\section*{The Landau effective mass from Galilean invariance}

\subsection*{Premises and conventions}

Consider $N$ electrons of mass $m$ in a periodic box of volume $V$, at zero temperature and in zero magnetic field, with the Hamiltonian
\begin{equation}\label{H}
H=\sum_j\frac{\mathbf p_j^2}{2m}+\sum_{i<j}v(\mathbf r_i-\mathbf r_j).
\end{equation}
In jellium, $v$ is the Coulomb interaction without its Fourier component at zero wave vector, which the uniform positive background cancels. We take $V$ large at fixed density $\rho=N/V$.

We assume a normal, isotropic, unpolarized Fermi liquid. Its low-lying states evolve continuously from those of the free gas as the interaction is switched on. They keep as labels the occupation numbers $n_{\mathbf p\sigma}$, which now count quasiparticles of momentum $\mathbf p$ and spin $\sigma$. The switching conserves particle number and momentum, so $N=\sum n_{\mathbf p\sigma}$ and $\mathbf P=\sum\mathbf p\,n_{\mathbf p\sigma}$. The ground state is the Fermi sphere $n^0_{\mathbf p}=\Theta(p_F-p)$, with $\Theta$ the unit step and $\rho=p_F^3/(3\pi^2\hbar^3)$.

A small change $\delta n=n-n^0$ changes the energy, to second order, by
\begin{equation}\label{E}
\delta E=\sum_{\mathbf p\sigma}\epsilon_0(p)\,\delta n_{\mathbf p\sigma}
+\frac1{2V}\sum_{\mathbf p\sigma,\mathbf p'\sigma'}f_{\sigma\sigma'}(\mathbf p,\mathbf p')\,\delta n_{\mathbf p\sigma}\delta n_{\mathbf p'\sigma'}.
\end{equation}
The Landau function $f$ is symmetric in the two quasiparticles and is assumed continuous near the Fermi surface. The energy of a quasiparticle is the derivative of $E$ with respect to its occupation number:
\begin{equation}\label{eps}
\epsilon_\sigma(\mathbf p)=\epsilon_0(p)+\frac1V\sum_{\mathbf p'\sigma'}f_{\sigma\sigma'}(\mathbf p,\mathbf p')\,\delta n_{\mathbf p'\sigma'}.
\end{equation}
The effective mass $m^*$, assumed positive and finite, is defined by $d\epsilon_0/dp=p_F/m^*$ at $p=p_F$. On the Fermi surface, isotropy makes $f$ a function of $x=\hat{\mathbf p}\cdot\hat{\mathbf p}'$, where hats mark unit vectors. We expand its spin-symmetric part $f^s=(f_{\uparrow\uparrow}+f_{\uparrow\downarrow})/2$ in Legendre polynomials:
\begin{equation}\label{leg}
f^s(x)=\sum_{l\ge0}f^s_lP_l(x),\qquad
f^s_l=\frac{2l+1}2\int_{-1}^1f^s(x)P_l(x)\,dx.
\end{equation}

\subsection*{Problem 1. Setting the liquid in motion}

Since $v$ depends on differences of positions, $H$ commutes with the total momentum. Let $\Psi$ be a common eigenstate with eigenvalues $E$ and $\mathbf P$. Apply the boost $U=\exp(im\mathbf u\cdot\sum_j\mathbf r_j/\hbar)$, where $m\mathbf u$ is an allowed momentum of the box. Find the energy, momentum and occupation numbers of $U\Psi$.

\paragraph{Solution.} From $\mathbf p_j=-i\hbar\nabla_j$ we get $U^\dagger\mathbf p_jU=\mathbf p_j+m\mathbf u$. Each electron gains the velocity $\mathbf u$.

\emph{Pause and predict: will the energy gained depend on the strength of the interaction?}

It will not. The interaction is a function of positions and commutes with $U$. Expanding the square in the kinetic energy gives $U^\dagger HU=H+\mathbf u\cdot\sum_j\mathbf p_j+Nmu^2/2$. Hence $U\Psi$ is again an eigenstate, with
\begin{equation}\label{boost}
E_u=E+\mathbf u\cdot\mathbf P+\frac12Nmu^2,\qquad \mathbf P_u=\mathbf P+Nm\mathbf u.
\end{equation}
In the free gas, $U$ moves each occupied plane wave from $\mathbf p$ to $\mathbf p+m\mathbf u$. The same operator maps eigenstates to eigenstates at every stage of the switching, so the labels of the interacting states move in the same way:
\begin{equation}\label{shift}
n^u_{\mathbf p\sigma}=n_{\mathbf p-m\mathbf u,\sigma}.
\end{equation}
The boosted ground state is therefore a Fermi sphere centred at $m\mathbf u$. For large $V$ the allowed values of $\mathbf u$ become dense, and we may expand in $\mathbf u$.

\subsection*{Problem 2. A quasiparticle in the moving liquid}

Use (\ref{boost}) to find the energy $\epsilon_u(\mathbf p)$ of a quasiparticle added to the boosted ground state. Evaluate $\delta\epsilon=\epsilon_u(\mathbf p)-\epsilon_0(p)$ at $p=p_F$ to first order in $u$.

\paragraph{Solution.} Take two states of the liquid at rest. The ground state has $N$ particles, energy $E_0$ and zero momentum. The state with one added quasiparticle has $N+1$ particles, energy $E_0+\epsilon_0(q)$ and momentum $\mathbf q$. Boost both and subtract their energies. By (\ref{boost}) the difference is $\epsilon_0(q)+\mathbf u\cdot\mathbf q+mu^2/2$.

\emph{Pause and predict: which $\mathbf q$ must you start from if the quasiparticle is to have momentum $\mathbf p$ after the boost?}

By (\ref{shift}) it is $\mathbf q=\mathbf p-m\mathbf u$. Substitution gives
\begin{equation}\label{gal}
\epsilon_u(\mathbf p)=\epsilon_0(|\mathbf p-m\mathbf u|)+\mathbf p\cdot\mathbf u-\frac12mu^2.
\end{equation}
On the Fermi surface the gradient of $\epsilon_0$ is $\mathbf p/m^*$, so the first term is $\epsilon_0(p_F)-m\mathbf u\cdot\mathbf p/m^*$ to first order. Thus
\begin{equation}\label{first}
\delta\epsilon=\left(1-\frac m{m^*}\right)\mathbf p\cdot\mathbf u.
\end{equation}
For $m^*=m$ this shift vanishes. For $m^*\ne m$, the energy of a quasiparticle of fixed momentum depends on the motion of the other particles.

\subsection*{Problem 3. The displaced Fermi sphere}

Calculate the same shift from (\ref{eps}), and write it as an average over the Fermi surface.

\paragraph{Solution.} The change of occupation is $\delta n_{\mathbf p'}=n^0_{\mathbf p'-m\mathbf u}-n^0_{\mathbf p'}$ for either spin.

\emph{Pause and predict: where is $\delta n$ positive, and where is it negative?}

States are filled on the side toward which $\mathbf u$ points and emptied on the opposite side. Since the gradient of $n^0$ is $-\hat{\mathbf p}'\delta(p'-p_F)$, we have to first order
\begin{equation}\label{dn}
\delta n_{\mathbf p'}=m\,\mathbf u\cdot\hat{\mathbf p}'\,\delta(p'-p_F).
\end{equation}
Both spins are displaced alike, so the spin sum in (\ref{eps}) gives $f_{\uparrow\uparrow}+f_{\uparrow\downarrow}=2f^s$. Replace $V^{-1}\sum_{\mathbf p'}$ by $\int d^3p'/(2\pi\hbar)^3$, and write $\langle\cdots\rangle$ for the average over directions, here those of $\mathbf p'$. The delta function performs the radial integral and leaves the factor $2\cdot4\pi p_F^2/(2\pi\hbar)^3=p_F^2/(\pi^2\hbar^3)$. Therefore
\begin{equation}\label{avg}
\delta\epsilon=\frac{mp_F^2}{\pi^2\hbar^3}\left\langle f^s(x)\,\mathbf u\cdot\hat{\mathbf p}'\right\rangle.
\end{equation}

\subsection*{Problem 4. The mass relation}

Carry out the average in (\ref{avg}) and compare the result with (\ref{first}).

\paragraph{Solution.} Take the polar axis along $\mathbf p$. Let $\mathbf u$ make the angle $\vartheta$ with this axis, and measure the azimuth $\varphi$ of $\mathbf p'$ from the plane of $\mathbf p$ and $\mathbf u$. Then
\begin{equation}
\mathbf u\cdot\hat{\mathbf p}'=u\left(x\cos\vartheta+\sqrt{1-x^2}\,\sin\vartheta\cos\varphi\right).
\end{equation}

\emph{Pause and predict: which of the coefficients $f^s_l$ survive the average?}

The term with $\cos\varphi$ averages to zero. The other term is proportional to $x=P_1(x)$, and orthogonality selects $l=1$. By (\ref{leg}), $\langle xf^s\rangle=f^s_1/3$, so that
\begin{equation}\label{second}
\delta\epsilon=\frac{mp_F}{3\pi^2\hbar^3}\,f^s_1\,\mathbf p\cdot\mathbf u.
\end{equation}
Equations (\ref{first}) and (\ref{second}) describe the same quasiparticle in the same state, for any direction of $\mathbf u$. Equating their coefficients and dividing by $m$ gives Landau's relation
\begin{equation}\label{landau}
\frac1m=\frac1{m^*}+\frac{p_F}{3\pi^2\hbar^3}\,f^s_1.
\end{equation}
Its premises are the isotropic normal liquid described by (\ref{E}) and the boost rules (\ref{boost}) and (\ref{shift}). The expansion was in $u$, and no expansion in the interaction strength was made.

\subsection*{Problem 5. Two ways to remove the units}

Find the density of states at the Fermi surface, per volume and for both spins together. Write (\ref{landau}) in dimensionless form, first with the quasiparticle density of states and then with that of the free gas.

\paragraph{Solution.} Dividing $d\rho/dp_F=p_F^2/(\pi^2\hbar^3)$ by the velocity $p_F/m^*$ or $p_F/m$ gives the quasiparticle and bare densities of states,
\begin{equation}\label{dos}
\nu^*=\frac{m^*p_F}{\pi^2\hbar^3},\qquad \nu=\frac{mp_F}{\pi^2\hbar^3}.
\end{equation}
Define $F^s_l=\nu^*f^s_l$ and $\bar F^s_l=\nu f^s_l$. Multiplying (\ref{landau}) by $m^*$ gives
\begin{equation}\label{F}
\frac{m^*}m=1+\frac{F^s_1}3.
\end{equation}

\emph{Pause and predict: may you put $\bar F^s_1$ in place of $F^s_1$ here?}

You may not, because $F^s_1=(m^*/m)\bar F^s_1$ contains the effective mass. Multiplying (\ref{landau}) by $m$ instead gives
\begin{equation}\label{Fbar}
\frac m{m^*}=1-\frac{\bar F^s_1}3,\qquad
F^s_1=\frac{\bar F^s_1}{1-\bar F^s_1/3}.
\end{equation}
The forms (\ref{F}) and (\ref{Fbar}) are equivalent. With $a=\bar F^s_1/3$, the wrong substitution would lower $m^*/m$ by $1/(1-a)-(1+a)=a^2/(1-a)$, a difference of second order in $a$. A positive, finite mass corresponds to $F^s_1>-3$ in one convention and to $\bar F^s_1<3$ in the other.

\subsection*{Problem 6. The energy of the whole flow}

By (\ref{boost}), boosting the ground state costs $Nmu^2/2$. Recover this energy from the two terms of (\ref{E}).

\paragraph{Solution.} The boost leaves $N$ unchanged, so we may subtract $\mu=\epsilon_0(p_F)$ from $\epsilon_0$ in the first term. In the direction $\hat{\mathbf p}$ the Fermi surface moves outward by $s=m\mathbf u\cdot\hat{\mathbf p}$, to first order. Near the surface $\epsilon_0-\mu=(p_F/m^*)(p-p_F)$, and its integral over $p$ from $p_F$ to $p_F+s$ is $p_Fs^2/(2m^*)$ for either sign of $s$. With $\langle s^2\rangle=m^2u^2/3$, the first term is
\begin{equation}
\delta E_1=\frac{Vp_F^2}{\pi^2\hbar^3}\,\frac{p_F}{2m^*}\,\frac{m^2u^2}3=\frac12Nmu^2\,\frac m{m^*}.
\end{equation}

\emph{Pause and predict: what must the interaction term supply?}

It must supply the fraction $1-m/m^*$ of the flow energy. To check this, write it as half the sum of $\delta\epsilon\,\delta n$ over all states. Equation (\ref{second}) reads $\delta\epsilon=(\bar F^s_1/3)\,p_Fs/m$, and with (\ref{dn}) we obtain
\begin{equation}
\delta E_2=\frac12\,\frac{Vp_F^2}{\pi^2\hbar^3}\,\frac{\bar F^s_1}3\,\frac{p_F}m\langle s^2\rangle=\frac12Nmu^2\,\frac{\bar F^s_1}3.
\end{equation}
By (\ref{Fbar}) the two terms add up to $Nmu^2/2$.

\subsection*{Problem 7. Two dimensions}

Repeat the argument for a liquid in a plane, with $V$ now an area. Use the cosine series $f^s(\varphi)=\sum_{l\ge0}f^s_l\cos l\varphi$, where $\varphi$ is the angle between $\mathbf p$ and $\mathbf p'$.

\paragraph{Solution.} Equations (\ref{first}) and (\ref{dn}) were derived without reference to the dimension. The phase-space factor becomes $2\cdot2\pi p_F/(2\pi\hbar)^2=p_F/(\pi\hbar^2)$, so that $\nu^*=m^*/(\pi\hbar^2)$.

\emph{Pause and predict: the 3 in (\ref{F}) came from $\langle x^2\rangle=1/3$ on a sphere. What replaces it on a circle?}

On a circle $\langle\cos^2\varphi\rangle=1/2$. If $\mathbf u$ makes the angle $\vartheta$ with $\mathbf p$, then $\mathbf u\cdot\hat{\mathbf p}'=u\cos(\varphi-\vartheta)$, and its average with $f^s$ is $(f^s_1/2)\,u\cos\vartheta$. Hence $\delta\epsilon=mf^s_1\,\mathbf p\cdot\mathbf u/(2\pi\hbar^2)$. Comparison with (\ref{first}) gives
\begin{equation}
\frac1m=\frac1{m^*}+\frac{f^s_1}{2\pi\hbar^2},\qquad \frac{m^*}m=1+\frac{F^s_1}2,
\end{equation}
where again $F^s_1=\nu^*f^s_1$. The factor $1/2$ belongs to the cosine series. If one writes $f^s=\sum_lg_le^{il\varphi}$ over all integers $l$, then $g_1=f^s_1/2$, and the same relation reads $m^*/m=1+\nu^*g_1$.

\subsection*{Problem 8. A Landau function for jellium}

Return to three dimensions. Let $e^2$ denote the squared elementary charge divided by $4\pi\varepsilon_0$, and let $a_0=\hbar^2/(me^2)$ be the Bohr radius. Define $r_s$ by $1/\rho=4\pi(r_sa_0)^3/3$. The Fermi wave number $k_F=p_F/\hbar$ and a dimensionless coupling $\lambda$ are then
\begin{equation}\label{lam}
k_F=\frac{(9\pi/4)^{1/3}}{r_sa_0},\qquad \lambda=\frac1{\pi k_Fa_0}=0.1659\,r_s.
\end{equation}
As a model, assume that the energy is the kinetic energy plus the exchange energy of a statically screened interaction $w$, the direct term being cancelled by the background:
\begin{equation}\label{model}
E=\sum_{\mathbf p\sigma}\frac{p^2}{2m}n_{\mathbf p\sigma}
-\frac1{2V}\sum_{\mathbf p\mathbf p'\sigma}w\!\left(\frac{|\mathbf p-\mathbf p'|}\hbar\right)n_{\mathbf p\sigma}n_{\mathbf p'\sigma},
\qquad w(k)=\frac{4\pi e^2}{k^2+\kappa^2}.
\end{equation}
The screening wave number $\kappa$ is an assumed parameter, held fixed when the occupations vary. Write it as $\kappa=\eta\kappa_{\rm TF}$, where $\kappa_{\rm TF}^2=4\pi e^2\nu$ defines the Thomas--Fermi value. Show that the mass relation applies to this model, and find $m^*$.

\paragraph{Solution.} Displacing all occupations by $m\mathbf u$ leaves each difference $\mathbf p-\mathbf p'$ unchanged, and with it the exchange sum. The kinetic sum gains $\mathbf u\cdot\mathbf P+Nmu^2/2$. The model thus obeys (\ref{boost}), and (\ref{landau}) applies.

Differentiating (\ref{model}) twice with respect to the occupations gives $f_{\uparrow\uparrow}=-w$ and $f_{\uparrow\downarrow}=0$, so $f^s=-w/2$. On the Fermi surface the squared wave-vector transfer is $k^2=2k_F^2(1-x)$. From (\ref{dos}) and (\ref{lam}), $4\pi e^2\nu=4\lambda k_F^2$. Therefore
\begin{equation}
\nu f^s(x)=-\frac\lambda{1+2b-x},\qquad b=\frac{\kappa^2}{4k_F^2}=\eta^2\lambda.
\end{equation}

\emph{Pause and predict: this function is most negative for parallel momenta. Is $m^*$ larger or smaller than $m$?}

By (\ref{leg}), $\bar F^s_1=-3\lambda G(b)/2$, where $G$ is the integral of $x/(z-x)$ over $-1\le x\le1$ and $z=1+2b$. Writing $x/(z-x)=z/(z-x)-1$ gives
\begin{equation}\label{G}
G(b)=(1+2b)\ln\left(1+\frac1b\right)-2.
\end{equation}
We scaled $f^s$ with the bare density of states, so the form to use is (\ref{Fbar}):
\begin{equation}\label{mass}
\frac m{m^*}=1+\frac\lambda2\,G(b).
\end{equation}
To settle the sign, combine the contributions of $x$ and $-x$:
\begin{equation}\label{pos}
G(b)=\int_0^1\frac{2x^2}{z^2-x^2}\,dx.
\end{equation}
For $b>0$ the integrand is positive and decreases as $b$ grows. In this model, therefore, $m^*<m$, and stronger screening at fixed density moves $m^*$ toward $m$. As $b\to0$ at fixed density, the logarithm in (\ref{G}) diverges and $m^*\to0$.

\subsection*{Problem 9. The same mass from the dispersion}

Calculate $\epsilon_0(p)$ for the model (\ref{model}), and obtain $m^*$ from its slope without using the mass relation.

\paragraph{Solution.} Differentiate (\ref{model}) once and insert the Fermi sphere. With $y=p/p_F$, $t=p'/p_F$ and $c=\kappa/k_F=2\sqrt b$, the result is
\begin{equation}\label{disp}
\epsilon_0=\frac{p^2}{2m}-\frac{e^2k_F}\pi S(y),\qquad
S(y)=\int_0^1dt\int_{-1}^1\frac{t^2\,dx}{y^2+t^2-2ytx+c^2}.
\end{equation}
The integral over $x$ gives
\begin{equation}
S(y)=\frac1{2y}\int_0^1tL(t)\,dt,\qquad L(t)=\ln\frac{(y+t)^2+c^2}{(y-t)^2+c^2}.
\end{equation}
Integrate by parts, choosing $(t^2-y^2+c^2)/2$ as the antiderivative of $t$. The boundary term at $t=0$ vanishes because $L(0)=0$, and the remaining integrand is
\begin{equation}
\frac{t^2-y^2+c^2}2\,\frac{dL}{dt}=-2y+\frac{2yc^2}{(y+t)^2+c^2}+\frac{2yc^2}{(y-t)^2+c^2}.
\end{equation}
Integrating these three terms yields
\begin{equation}
S(y)=1+\frac{1-y^2+c^2}{4y}L(1)-c\left(\arctan\frac{1+y}c+\arctan\frac{1-y}c\right).
\end{equation}

\emph{Pause and predict: what value must $S'(1)$ take to agree with (\ref{mass})?}

Differentiating (\ref{disp}) at $p_F$ and multiplying by $m/p_F$ gives $m/m^*=1-\lambda S'(1)$, so we need $S'(1)=-G/2$. At $y=1$, the logarithmic term of $S$ has the derivative $-\frac14(2+c^2)\ln(1+4/c^2)+c^2/(4+c^2)$. The arctangent terms contribute $1-c^2/(4+c^2)$. With $c^2=4b$, their sum is
\begin{equation}
S'(1)=1-\frac{1+2b}2\ln\left(1+\frac1b\right)=-\frac{G(b)}2.
\end{equation}
The slope of an integral over the whole Fermi sea thus gives the same mass as the $l=1$ average over its surface.

\subsection*{Problem 10. Jellium from $r_s=1$ to $5$}

Take the assumed value $\eta=1$. Evaluate (\ref{landau}) with units at $r_s=2$. Then tabulate $\bar F^s_1$, $F^s_1$ and $m^*/m$ for $r_s=1,\dots,5$. Repeat the mass calculation for the assumed values $\eta=0.5$ and $\eta=2$.

\paragraph{Solution.} At $r_s=2$, equations (\ref{lam}) and (\ref{dos}) give $k_F=18.1$~nm$^{-1}$ and $\nu=24.1$~eV$^{-1}$\,nm$^{-3}$. Here $b=\lambda=0.332$, so $G=0.312$ and
\begin{equation}
f^s_1=-\frac{3\lambda G}{2\nu}=-6.44\ \mathrm{meV\,nm^3}.
\end{equation}
The last term of (\ref{landau}) is then $-0.0518/m$, and $m^*=0.9508\,m$.

\emph{Pause and predict: the coupling $\lambda$ grows in proportion to $r_s$. Does the mass fall steadily from $r_s=1$ to $5$?}

The table follows from (\ref{Fbar}), (\ref{G}) and (\ref{mass}). Its Landau parameters are those for $\eta=1$, and all its parameters and masses are results of the model (\ref{model}).

\begin{center}
\begin{tabular}{ccccccc}
\hline
 & & & & \multicolumn{3}{c}{$m^*/m$}\\
$r_s$ & $\lambda$ & $\bar F^s_1$ & $F^s_1$ & $\eta=1$ & $\eta=0.5$ & $\eta=2$\\
\hline
1 & 0.166 & $-0.149$ & $-0.142$ & 0.9528 & 0.8900 & 0.9886\\
2 & 0.332 & $-0.155$ & $-0.148$ & 0.9508 & 0.8583 & 0.9914\\
3 & 0.498 & $-0.148$ & $-0.141$ & 0.9530 & 0.8429 & 0.9932\\
4 & 0.663 & $-0.138$ & $-0.132$ & 0.9560 & 0.8347 & 0.9944\\
5 & 0.829 & $-0.128$ & $-0.123$ & 0.9590 & 0.8304 & 0.9952\\
\hline
\end{tabular}
\end{center}

For $\eta=1$ the mass first falls and then rises. In (\ref{mass}) the prefactor $\lambda$ grows with $r_s$, but so does $b=\lambda$, which lowers $G$ according to (\ref{pos}). Setting the derivative of $\lambda G(\lambda)$ to zero gives
\begin{equation}
(1+4\lambda)\ln\left(1+\frac1\lambda\right)=2+\frac{1+2\lambda}{1+\lambda}.
\end{equation}
The root $\lambda=0.288$ places the minimum at $r_s=1.73$, where $m^*/m=0.9506$.

At each tabulated density, halving or doubling $\kappa$ changes the mass by more than its whole spread over the five densities at $\eta=1$. For that choice of screening, $F^s_1$ is negative and above $-3$ in every row, and $m^*/m=1+F^s_1/3$ puts the model's quasiparticle mass between 4.1 and 4.9 per cent below the electron mass.

The minimum for $\eta=1$ is so shallow that the curve is nearly flat from $r_s=1$ to $5$ in the figure, which shows $m^*/m$ from (\ref{mass}) against $r_s$ for the three fixed values of $\eta$. With the stronger screening $\eta=2$ the mass stays closer to $m$ and turns upward already below $r_s=1$, while for $\eta=0.5$ it is still falling at $r_s=5$.

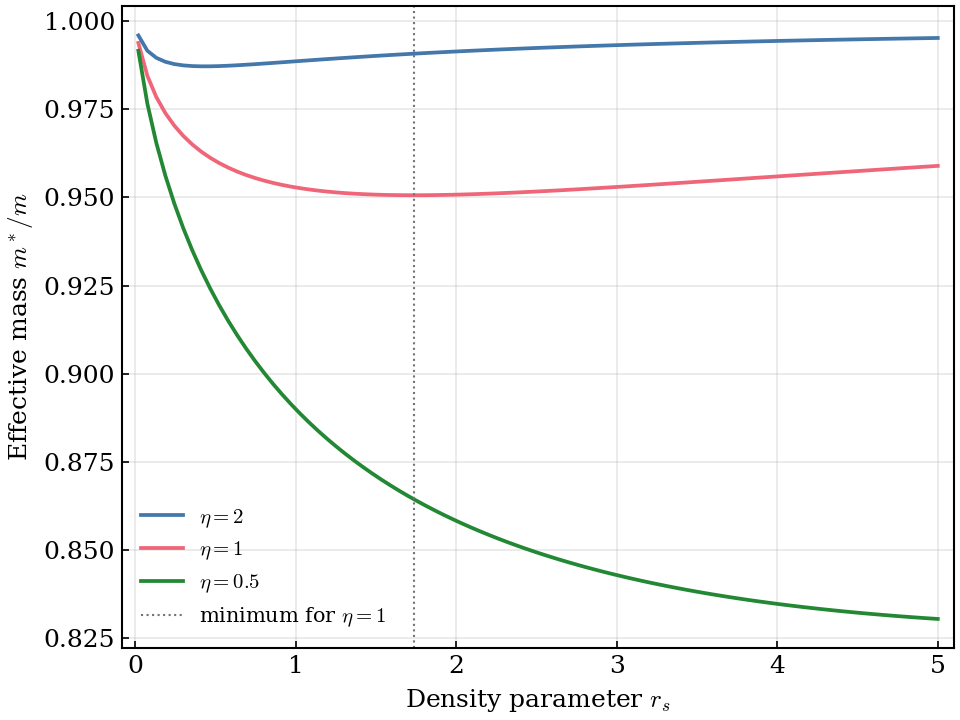

